# Spectral closure criterion for random nanotopography

Two wafers with slightly uneven faces can bond everywhere only if both deform until the gap has vanished. This guide derives the elastic cost of that closure and compares it with the work of adhesion. At each **Predict** line, pause and write down your answer before reading on.

## Premises and conventions

1. Each wafer $i=1,2$ is a flat, initially stress-free, isotropic linear elastic layer of thickness $d_i$. Slopes are small, so boundary conditions are imposed on the flat faces.
2. The interface is frictionless: it carries normal traction and no shear traction. The back faces are traction-free, and no external load acts.
3. Adhesion has zero range. Contact lowers the energy by $W$ per projected area, and a bonded interface can carry tension.
4. The gap $h(\mathbf x)$ is measured from its mean, since a rigid approach of the wafers removes the mean at no elastic cost. Wafer edges are replaced by periodic boundaries on an area $A$.

In each wafer, $z$ runs from the back face at $z=0$ to the bonding face at $z=d$. A positive normal displacement of the bonding face therefore reaches into the gap.

The Fourier convention is

$$h(\mathbf x)=\sum_{\mathbf k\ne0}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf x},\qquad C(\mathbf k)=\frac{A}{4\pi^2}\langle|h_{\mathbf k}|^2\rangle .$$

For large $A$, the sum over $\mathbf k$ becomes $\frac{A}{4\pi^2}\int d^2k$. Hence $\int C\,d^2k=\langle h^2\rangle$, the gap variance.

## Step 1: the stiffness of one face

Pull on the bonding face with normal traction $\tau\cos kx$. By isotropy, any wave direction may be called $x$, and the deformation is plane strain in the $xz$ plane.

Take the Airy function $\phi=F(z)\cos kx$, with

$$\sigma_{xx}=F''\cos kx,\quad \sigma_{zz}=-k^2F\cos kx,\quad \sigma_{xz}=kF'\sin kx .$$

Equilibrium is then satisfied, and compatibility requires $(d^2/dz^2-k^2)^2F=0$.

**Predict:** which conditions must $F$ obey at the two faces?

The free back gives $F(0)=F'(0)=0$. The loaded face gives $F'(d)=0$ and $F(d)=-\tau/k^2$. With $t=kz$ and $q=kd$, the solution that meets the first three conditions is

$$F=N\left[-(\sinh q+q\cosh q)(t\cosh t-\sinh t)+q\sinh q\;t\sinh t\right].$$

Evaluation at $t=q$, using $\cosh^2q-\sinh^2q=1$, yields

$$F(d)=N(\sinh^2q-q^2),\qquad F'''(d)=-2Nk^3(\sinh q\cosh q+q).$$

The fourth condition fixes $N=-\tau/[k^2(\sinh^2q-q^2)]$.

Next comes the displacement. Let $E'=E/(1-\nu^2)$ be the plane-strain modulus, with Young's modulus $E$ and Poisson ratio $\nu$. Hooke's law gives

$$\frac{\partial u_x}{\partial x}=\frac{1}{E'}\left(F''+\frac{\nu}{1-\nu}k^2F\right)\cos kx .$$

Integrate over $x$, then differentiate with respect to $z$. At the bonding face $F'=0$, so

$$\frac{\partial u_x}{\partial z}=\frac{F'''}{E'k}\sin kx .$$

The shear strain vanishes there, so $\partial u_z/\partial x=-\partial u_x/\partial z$. Integration gives $u_z=F'''(d)\cos kx/(E'k^2)$, with rigid translation excluded. The ratio of traction to displacement is therefore

$$\boxed{S(k)=\frac{E'k}{2}\,g(kd),\qquad g(q)=\frac{\sinh^2q-q^2}{\sinh q\cosh q+q}}$$

**Predict:** what should remain for very short and very long waves?

For $q\to\infty$, $g\to1$ and $S\to E'k/2$, the half-space stiffness. For $q\to0$, the numerator tends to $q^4/3$ and the denominator to $2q$. Thus $g\to q^3/6$ and $S\to E'd^3k^4/12$, the bending stiffness of a plate.

## Step 2: from one wave to a random surface

Linearity lets waves of all directions and phases be superposed. A normal displacement with coefficients $u_{i\mathbf k}$ needs traction coefficients $S_i(k)u_{i\mathbf k}$. For a linear solid that starts without stress, the stored energy is half the product of surface traction and displacement, integrated over the surface. Shear traction and back-face traction contribute nothing. Parseval's theorem then gives the energy per area

$$U_i=\frac12\sum_{\mathbf k\ne0}S_i(k)|u_{i\mathbf k}|^2 .$$

Different wavevectors do not mix in this sum, so each can be treated separately.

## Step 3: how the two wafers share the gap

Full closure demands $u_{1\mathbf k}+u_{2\mathbf k}=h_{\mathbf k}$.

**Predict:** does the stiffer or the softer wafer move more?

Eliminate $u_{2\mathbf k}$ and complete the square. With the index $\mathbf k$ suppressed,

$$S_1|u_1|^2+S_2|h-u_1|^2=(S_1+S_2)\left|u_1-\frac{S_2h}{S_1+S_2}\right|^2+\frac{S_1S_2}{S_1+S_2}|h|^2 .$$

The minimum lies at $u_1=S_2h/(S_1+S_2)$, which leaves $u_2=S_1h/(S_1+S_2)$. The softer wafer moves more. Also $S_1u_1=S_2u_2$, so the tractions balance, as for two springs in series. The remaining stiffness is

$$S_s(k)=\frac{S_1(k)S_2(k)}{S_1(k)+S_2(k)} .$$

Summing over modes, averaging over the random gap and using the definition of $C$ gives

$$\boxed{U=\frac12\int S_s(k)\,C(\mathbf k)\,d^2k}$$

This is the mean elastic energy per area of full closure.

## Step 4: the energy comparison

**Predict:** which state is the simplest competitor of full contact?

It is the fully separated pair: no strain, no adhesion, energy zero. Full contact has energy $U-W$ per area. If full contact is to be the global energy minimum, and strictly below separation, then

$$\boxed{U<W}$$

The condition is necessary. Partial contact is a further competitor whose energy this comparison does not contain, so the argument does not establish sufficiency.

## Numerical illustration: two double-side polished silicon wafers

Consider two equal wafers of diameter 300 mm and thickness 775 µm, with gap wavelengths from 0.2 to 20 mm.

**Elastic input.** The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model replaces the cubic crystal by an isotropic solid with the Voigt moduli

$$\kappa=\frac{C_{11}+2C_{12}}{3},\quad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad E'=\frac{4G(3\kappa+G)}{3\kappa+4G}.$$

This gives $E'=$ 174 GPa.

**Spectrum.** Assume a gap of root-mean-square height $\sigma=$ 50 nm, a work of adhesion $W=$ 0.05 J/m², and the isotropic spectrum $C=Bk^{-4}$ between $k_1$ and $k_2$, zero outside. Here $k_1$ belongs to the longest wavelength and $k_2$ to the shortest. The variance fixes $B$:

$$\sigma^2=2\pi B\int_{k_1}^{k_2}k^{-3}dk=\pi B\left(k_1^{-2}-k_2^{-2}\right).$$

**Energy.** Equal wafers have $S_s=S/2=E'k\,g(kd)/4$. With $q_j=k_jd$, the boxed energy becomes

$$U=\frac{E'\sigma^2}{4d}\,\frac{J}{q_1^{-2}-q_2^{-2}},\qquad J=\int_{q_1}^{q_2}\frac{g(q)}{q^2}\,dq .$$

The limits are $q_1=$ 0.243 and $q_2=$ 24.3, and numerical integration gives $J=$ 0.630. Therefore

$$U<W\quad\text{with}\quad U=\ $$

0.00524 J/m². This model gap passes the necessary condition.

Since $U\propto\sigma^2$, the condition for this spectral shape reads $\sigma<\sigma_c$, where $\sigma_c=\sigma\sqrt{W/U}=$ 155 nm. Setting $g=1$, as for half-spaces, would multiply $U$ by 6.46, because it ignores the ease with which long waves bend a thin wafer.

**Predict:** keep $\sigma$ fixed, but move all the variance to the shortest wavelength. Does the gap still pass?

The energy is now $\frac12S_s(k_2)\sigma^2=$ 1.71 J/m², which exceeds $W$. Full contact is then higher in energy than separation. The two gaps have equal variance and opposite verdicts: the spectrum, weighted by the series stiffness, decides the test.

The plot below shows the closure energy when all the variance sits at a single wavelength, for two equal wafers with $d=$ 775 µm and $\sigma=$ 50 nm held fixed. The energy falls as the wavelength grows and drops below $W$ at about 2.9 mm. The half-space limit agrees at short wavelengths but lies far too high at long ones, where the wafers bend as plates.

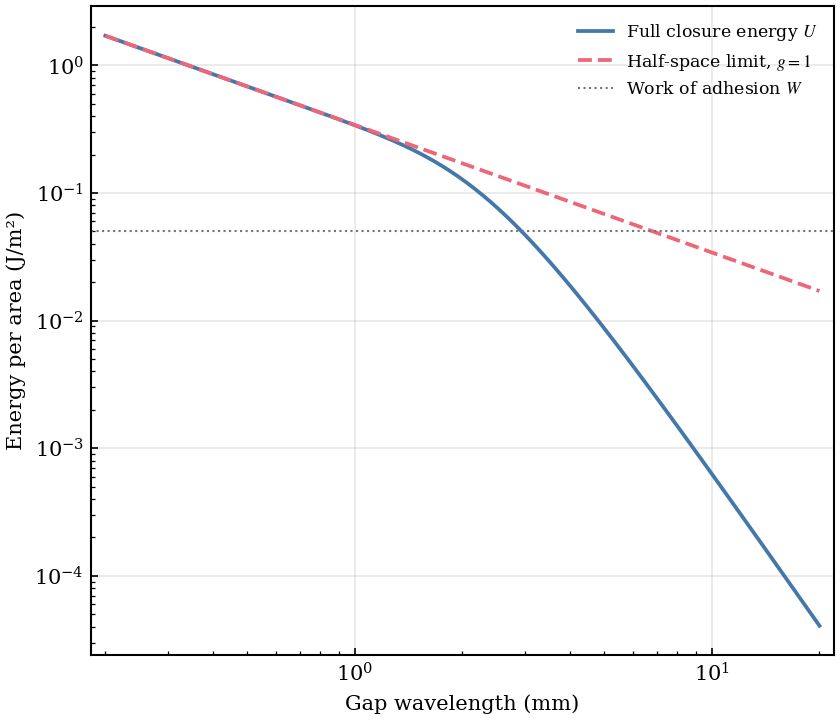

